# Oxygen-pressure law for growth by neutral vacancies in GeO₂

A germanium wafer lies under oxygen and carries a GeO₂ film of thickness $x$. Oxygen crosses the film by hopping into empty oxygen sites, so oxygen atoms move inward while vacancies move outward. The goal is the growth law $x(t)$ and its dependence on the oxygen pressure $p_{\mathrm{O_2}}$.

Each **Predict** line asks for the next step. Cover the text below it, write down your answer, then read on.

## 1. Premises and conventions

1. The film is planar and uniform, at one temperature $T$, and has zero thickness at $t=0$.
2. The mobile defect is the neutral oxygen vacancy $V$, with concentration $C$ (number per volume) and constant diffusion coefficient $D_V$. Germanium does not move within the oxide.
3. Vacancies are dilute: they occupy a small fraction of the oxygen sites.
4. Both boundaries are in local equilibrium. The outer surface is in equilibrium with the gas, and the inner surface with germanium.
5. No GeO leaves the film or the interface. All oxygen that crosses the film goes into GeO₂.
6. Oxygen is an ideal gas, and $p_{\mathrm{O_2}}>p_{\mathrm{eq}}$, where $p_{\mathrm{eq}}$ is the oxygen pressure at which Ge and GeO₂ coexist.

The symbol $\Omega$ is the oxide volume per GeO₂ formula unit. One formula unit has two oxygen sites, so the density of oxygen sites is $2/\Omega$.

The coordinate $z$ is fixed to the oxide lattice. The gas surface is at $z=0$, the germanium interface at $z=x(t)$. New oxide is added at the interface, so $x$ increases while the plane $z=0$ stays attached to the same germanium atoms.

## 2. How many vacancies does oxygen gas allow?

Removing an oxygen atom from the oxide leaves a vacancy and supplies half a molecule of gas:

$$\mathrm{O_O}\rightleftharpoons V+\tfrac12\,\mathrm{O_2}.$$

**Predict:** if the pressure rises by a factor of 4, what happens to the equilibrium concentration of vacancies?

To find out, place $n$ vacancies on $N$ oxygen sites. Let $g_V$ be the free energy of making one vacancy, without the entropy of its placement and without the released oxygen. Let $\mu_{\mathrm{O_2}}$ be the chemical potential of one gas molecule. The total free energy change is

$$G(n)=n\left(g_V+\tfrac12\mu_{\mathrm{O_2}}\right)-k_BT\ln\frac{N!}{n!\,(N-n)!}.$$

For large numbers, Stirling's formula replaces the logarithm by $N\ln N-n\ln n-(N-n)\ln(N-n)$. Differentiation at fixed $N$ then gives

$$\frac{dG}{dn}=g_V+\tfrac12\mu_{\mathrm{O_2}}+k_BT\ln\frac{n}{N-n}.$$

Equilibrium requires $dG/dn=0$. For dilute vacancies $N-n$ may be replaced by $N$ at leading order, and $n/N=C\Omega/2$. Hence

$$C=\frac{2}{\Omega}\exp\left(-\frac{g_V+\frac12\mu_{\mathrm{O_2}}}{k_BT}\right).$$

For an ideal gas, $\mu_{\mathrm{O_2}}=\mu^\circ+k_BT\ln(p/p^\circ)$, where $p^\circ$ is the standard pressure. Half of the logarithm enters the exponent with a minus sign, so

$$C(p)=K\,p^{-1/2},\qquad K=\frac{2}{\Omega}\,(p^\circ)^{1/2}\exp\left(-\frac{g_V+\frac12\mu^\circ}{k_BT}\right).$$

The answer to the prediction is a factor of one half. The exponent $-1/2$ comes from two facts: a vacancy releases half a molecule, and a neutral vacancy releases no electron whose concentration would enter the equilibrium as well.

## 3. The two boundary concentrations

At the outer surface the pressure is that of the furnace:

$$C_s=K\,p_{\mathrm{O_2}}^{-1/2}.$$

**Predict:** there is no gas at the buried interface. Which pressure belongs in $C(p)$ there?

Local equilibrium fixes a chemical potential, and a chemical potential can be expressed as the pressure of a gas that would be in equilibrium with the same place. At the interface, germanium and its oxide coexist:

$$\mathrm{Ge}+\mathrm{O_2}\rightleftharpoons\mathrm{GeO_2}.$$

Equilibrium requires $\mu_{\mathrm{O_2}}=\mu_{\mathrm{GeO_2}}-\mu_{\mathrm{Ge}}$. With both solids in their standard states, to leading order in the dilute vacancies, the equivalent pressure is

$$p_{\mathrm{eq}}=p^\circ\exp\left(\frac{\Delta G^\circ}{RT}\right),$$

where $\Delta G^\circ$ is the standard Gibbs energy of the reaction as written, per mole of O₂. A negative $\Delta G^\circ$ makes $p_{\mathrm{eq}}$ smaller than $p^\circ$.

The interface concentration is therefore

$$C_i=K\,p_{\mathrm{eq}}^{-1/2}.$$

It depends on temperature but not on the furnace pressure. The film is uniform, so the same $K$ applies at both boundaries and cancels from the ratio:

$$\frac{C_s}{C_i}=r,\qquad r=\left(\frac{p_{\mathrm{eq}}}{p_{\mathrm{O_2}}}\right)^{1/2}.$$

Since $p_{\mathrm{O_2}}>p_{\mathrm{eq}}$, we have $r<1$. The interface is richer in vacancies than the surface, and vacancies diffuse outward.

## 4. The flux through the film

Fick's law for the vacancy flux in the $+z$ direction is $J_V=-D_V\,\partial C/\partial z$. A neutral defect has no drift term from an electric field. Every vacancy hop outward is an oxygen hop inward, so the inward oxygen flux is

$$J_{\mathrm O}=-J_V=D_V\frac{\partial C}{\partial z}.$$

Now treat the profile as quasi-steady: at each thickness, $J_{\mathrm O}$ is taken as uniform through the film. Section 7 derives the same leading-order law without this step. A uniform flux with constant $D_V$ means a constant gradient, so

$$C(z)=C_s+(C_i-C_s)\frac{z}{x}$$

and

$$J_{\mathrm O}=\frac{D_V(C_i-C_s)}{x}=\frac{D_VC_i(1-r)}{x}.$$

**Predict:** the flux counts oxygen atoms. What factor turns it into a growth rate?

## 5. From flux to thickness

The reactions at the two boundaries are

$$\text{interface:}\quad \tfrac{1}{2}\,\mathrm{Ge}+\mathrm{O_O}\to\tfrac{1}{2}\,\mathrm{GeO_2}+V,$$

$$\text{surface:}\quad V+\tfrac{1}{2}\,\mathrm{O_2}\to\mathrm{O_O}.$$

Twice their sum is $\mathrm{Ge}+\mathrm{O_2}\to\mathrm{GeO_2}$. Two oxygen atoms build one formula unit of volume $\Omega$. One oxygen atom thus adds the volume $\Omega/2$, and at leading order in the vacancy fraction

$$\frac{dx}{dt}=\frac{\Omega}{2}J_{\mathrm O}=\frac{\Omega D_VC_i(1-r)}{2x}.$$

The boundary concentrations do not change with time at fixed temperature and pressure. Multiplying by $2x$ gives

$$2x\frac{dx}{dt}=\frac{d(x^2)}{dt}=\Omega D_VC_i(1-r).$$

**Predict:** integrate from $x=0$ at $t=0$. Does a factor of two survive?

It does not. The two from stoichiometry cancels the two from differentiating $x^2$:

$$\boxed{x^2=\Omega D_VC_i\left[1-\left(\frac{p_{\mathrm{eq}}}{p_{\mathrm{O_2}}}\right)^{1/2}\right]t}$$

The meaning of $\Omega$ matters here. If one used the volume per oxygen atom, $\Omega_{\mathrm O}=\Omega/2$, the prefactor would be twice $\Omega_{\mathrm O}D_VC_i$.

## 6. What pressure does

Write $x^2=kt$ with $k=k_\infty(1-r)$ and $k_\infty=\Omega D_VC_i$. At $p_{\mathrm{O_2}}=p_{\mathrm{eq}}$ we have $r=1$ and growth stops. For $p_{\mathrm{O_2}}\gg p_{\mathrm{eq}}$, $r$ tends to zero and $k$ tends to $k_\infty$, which contains no furnace pressure.

**Predict:** suppose someone fits a power law $k\propto p_{\mathrm{O_2}}^{\,m}$ over a narrow pressure interval. Is $m$ a constant?

The local exponent is the logarithmic derivative. Because $r\propto p_{\mathrm{O_2}}^{-1/2}$, we have $dr/d\ln p_{\mathrm{O_2}}=-r/2$, and therefore

$$m=\frac{d\ln k}{d\ln p_{\mathrm{O_2}}}=\frac{r}{2(1-r)}.$$

It varies with pressure:

| $p_{\mathrm{O_2}}/p_{\mathrm{eq}}$ | $r$ | $k/k_\infty$ | $m$ |
|---|---|---|---|
| 4 | 0.500 | 0.500 | 0.500 |
| 9 | 0.333 | 0.667 | 0.250 |
| 16 | 0.250 | 0.750 | 0.167 |
| 25 | 0.200 | 0.800 | 0.125 |

At fixed time $x\propto k^{1/2}$, so the local pressure exponent of the thickness is $m/2$.

The plot below shows $k/k_\infty=1-r$ against $p_{\mathrm{O_2}}/p_{\mathrm{eq}}$ on a logarithmic pressure axis, at fixed temperature, so that $p_{\mathrm{eq}}$ and $k_\infty$ stay constant. The curve leaves zero steeply at coexistence and reaches half of the plateau at a ratio of 4, then flattens and approaches the plateau slowly.

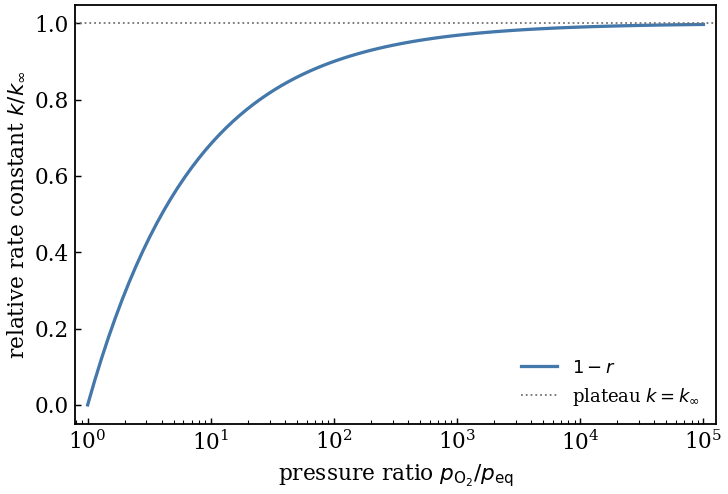

### Why does a stronger push not help?

A higher pressure raises the difference in oxygen chemical potential across the film. It may seem that the flux must keep rising with it. The local equivalent pressure $p(z)$, defined by $C(z)=K\,p(z)^{-1/2}$, resolves this. Taking logarithms and differentiating gives $dC=-\tfrac{1}{2}\,C\,d\ln p$, so

$$J_{\mathrm O}=-\frac{1}{2}\,D_VC\,\frac{d\ln p}{dz}.$$

The flux is a driving force, $-d\ln p/dz$, times the number of carriers, $C$. Integrating across the film with uniform $J_{\mathrm O}$,

$$J_{\mathrm O}\,x=\frac{D_V}{2}\int_{p_{\mathrm{eq}}}^{p_{\mathrm{O_2}}}K\,p^{-1/2}\,\frac{dp}{p}
=D_VK\left(p_{\mathrm{eq}}^{-1/2}-p_{\mathrm{O_2}}^{-1/2}\right)=D_VC_i(1-r).$$

This is the flux of Section 4 again. Each further step in $\ln p$ adds to the driving force, but its contribution carries the weight $p^{-1/2}$, because vacancies are scarcer at higher oxygen pressure. The integral therefore converges as the upper limit grows.

**Predict:** at high furnace pressure, what is the equivalent oxygen pressure halfway through the film?

The linear profile gives $C(x/2)=C_i(1+r)/2$. Since $p=p_{\mathrm{eq}}(C_i/C)^2$,

$$p(x/2)=\frac{4\,p_{\mathrm{eq}}}{(1+r)^2}.$$

For $r\to0$ this tends to $4p_{\mathrm{eq}}$, whatever the furnace pressure. The inner half of the film then spans a factor of four in equivalent pressure, and the rest of the drop lies in the outer half.

## 7. Removing the quasi-steady step

The profile must adjust as the film grows, and new oxide is born with vacancies in it. Both effects can be kept. In the oxide frame the vacancies obey

$$\frac{\partial C}{\partial t}=D_V\frac{\partial^2C}{\partial z^2},\qquad C(0,t)=C_s,\quad C(x,t)=C_i.$$

**Predict:** how many oxygen atoms does a unit volume of new oxide need, if it contains $C_i$ vacancies?

It needs $2/\Omega-C_i$. Oxygen balance at the moving interface is then

$$D_V\left.\frac{\partial C}{\partial z}\right|_{z=x}=\left(\frac{2}{\Omega}-C_i\right)\frac{dx}{dt}.$$

Try $x=2\lambda\sqrt{D_Vt}$ with a constant $\lambda$, together with

$$C=C_s+(C_i-C_s)\,\frac{\operatorname{erf}\!\left(z/2\sqrt{D_Vt}\right)}{\operatorname{erf}\lambda}.$$

The error function of $z/2\sqrt{D_Vt}$ solves the diffusion equation, and both boundary values are met. Its gradient at $z=x$ is $e^{-\lambda^2}/\sqrt{\pi D_Vt}$, while $dx/dt=\lambda\sqrt{D_V/t}$. The balance becomes

$$\frac{(C_i-C_s)\,e^{-\lambda^2}}{\sqrt\pi\,\operatorname{erf}\lambda}=\left(\frac{2}{\Omega}-C_i\right)\lambda.$$

Let $\varepsilon=\Omega C_i/2$ be the fraction of vacant oxygen sites at the interface. Rearranged,

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac{\varepsilon(1-r)}{1-\varepsilon}.$$

The left side rises steadily from zero without bound, so there is one positive root. For small $\varepsilon$ the root is small. With $\operatorname{erf}\lambda\to2\lambda/\sqrt\pi$, the left side tends to $2\lambda^2$, and thus $2\lambda^2\to\varepsilon(1-r)$. Then

$$x^2=4\lambda^2D_Vt\;\to\;2\varepsilon(1-r)D_Vt=\Omega D_VC_i(1-r)\,t.$$

This is the boxed law. The quasi-steady step is thus justified by the premise of dilute vacancies, and pressure still enters through $r$.

## 8. Numerical illustration: 450 °C and 10 bar O₂

Consider a model GeO₂ film grown for 3600 s at $T$ = 723.15 K. The following parameters are assumed for the model:

| Assumed parameter | Value |
|---|---|
| $\Omega$, volume per formula unit | 0.05 nm³ |
| $D_V$, vacancy diffusion coefficient | 5 × 10⁻¹³ cm²/s |
| $C_i$, vacancy concentration at the interface | 10¹⁹ cm⁻³ |
| $\Delta G^\circ$, for Ge + O₂ → GeO₂ | −440 kJ/mol |

**Predict:** before computing, decide which of the four parameters can affect the thickness through the pressure factor alone.

It is $\Delta G^\circ$, because $C_i$ is specified separately here.

**Coexistence pressure.** With $p^\circ$ = 1 bar, $p_{\mathrm{eq}}=p^\circ\exp(\Delta G^\circ/RT)$ gives 1.65 × 10⁻³² bar.

**Pressure factor.** The ratio $r=(p_{\mathrm{eq}}/p_{\mathrm{O_2}})^{1/2}$ is 4.07 × 10⁻¹⁷. To reach the fraction $f$ = 0.99 of $k_\infty$, the law requires $p_{\mathrm{O_2}}=p_{\mathrm{eq}}/(1-f)^2$, which is 1.65 × 10⁻²⁸ bar. The furnace pressure lies above this, so the model film is on the plateau.

**Rate constant.** $k=\Omega D_VC_i(1-r)$ is 0.0250 nm²/s.

**Thickness.** $x=\sqrt{kt}$ is **9.49 nm**.

**Effect of the higher pressure.** Going from 1 bar to 10 bar raises $k$ by the relative amount $(r_1-r)/(1-r_1)$, where $r_1$ is the value of $r$ at the lower pressure. The result is 8.79 × 10⁻¹⁷.

**Check of the dilute premise.** The vacant fraction $\varepsilon$ is 2.50 × 10⁻⁴. Solving the full equation for $\lambda$ in Section 7 gives a thickness of 9.4876 nm, against 9.4868 nm from the boxed law. The relative difference in $x^2$ is 1.7 × 10⁻⁴.

In this model, the film grown at 10 bar owes its thickness to $\Omega D_VC_i$ and the time, with the pressure correction fixed by the value of $r$ above.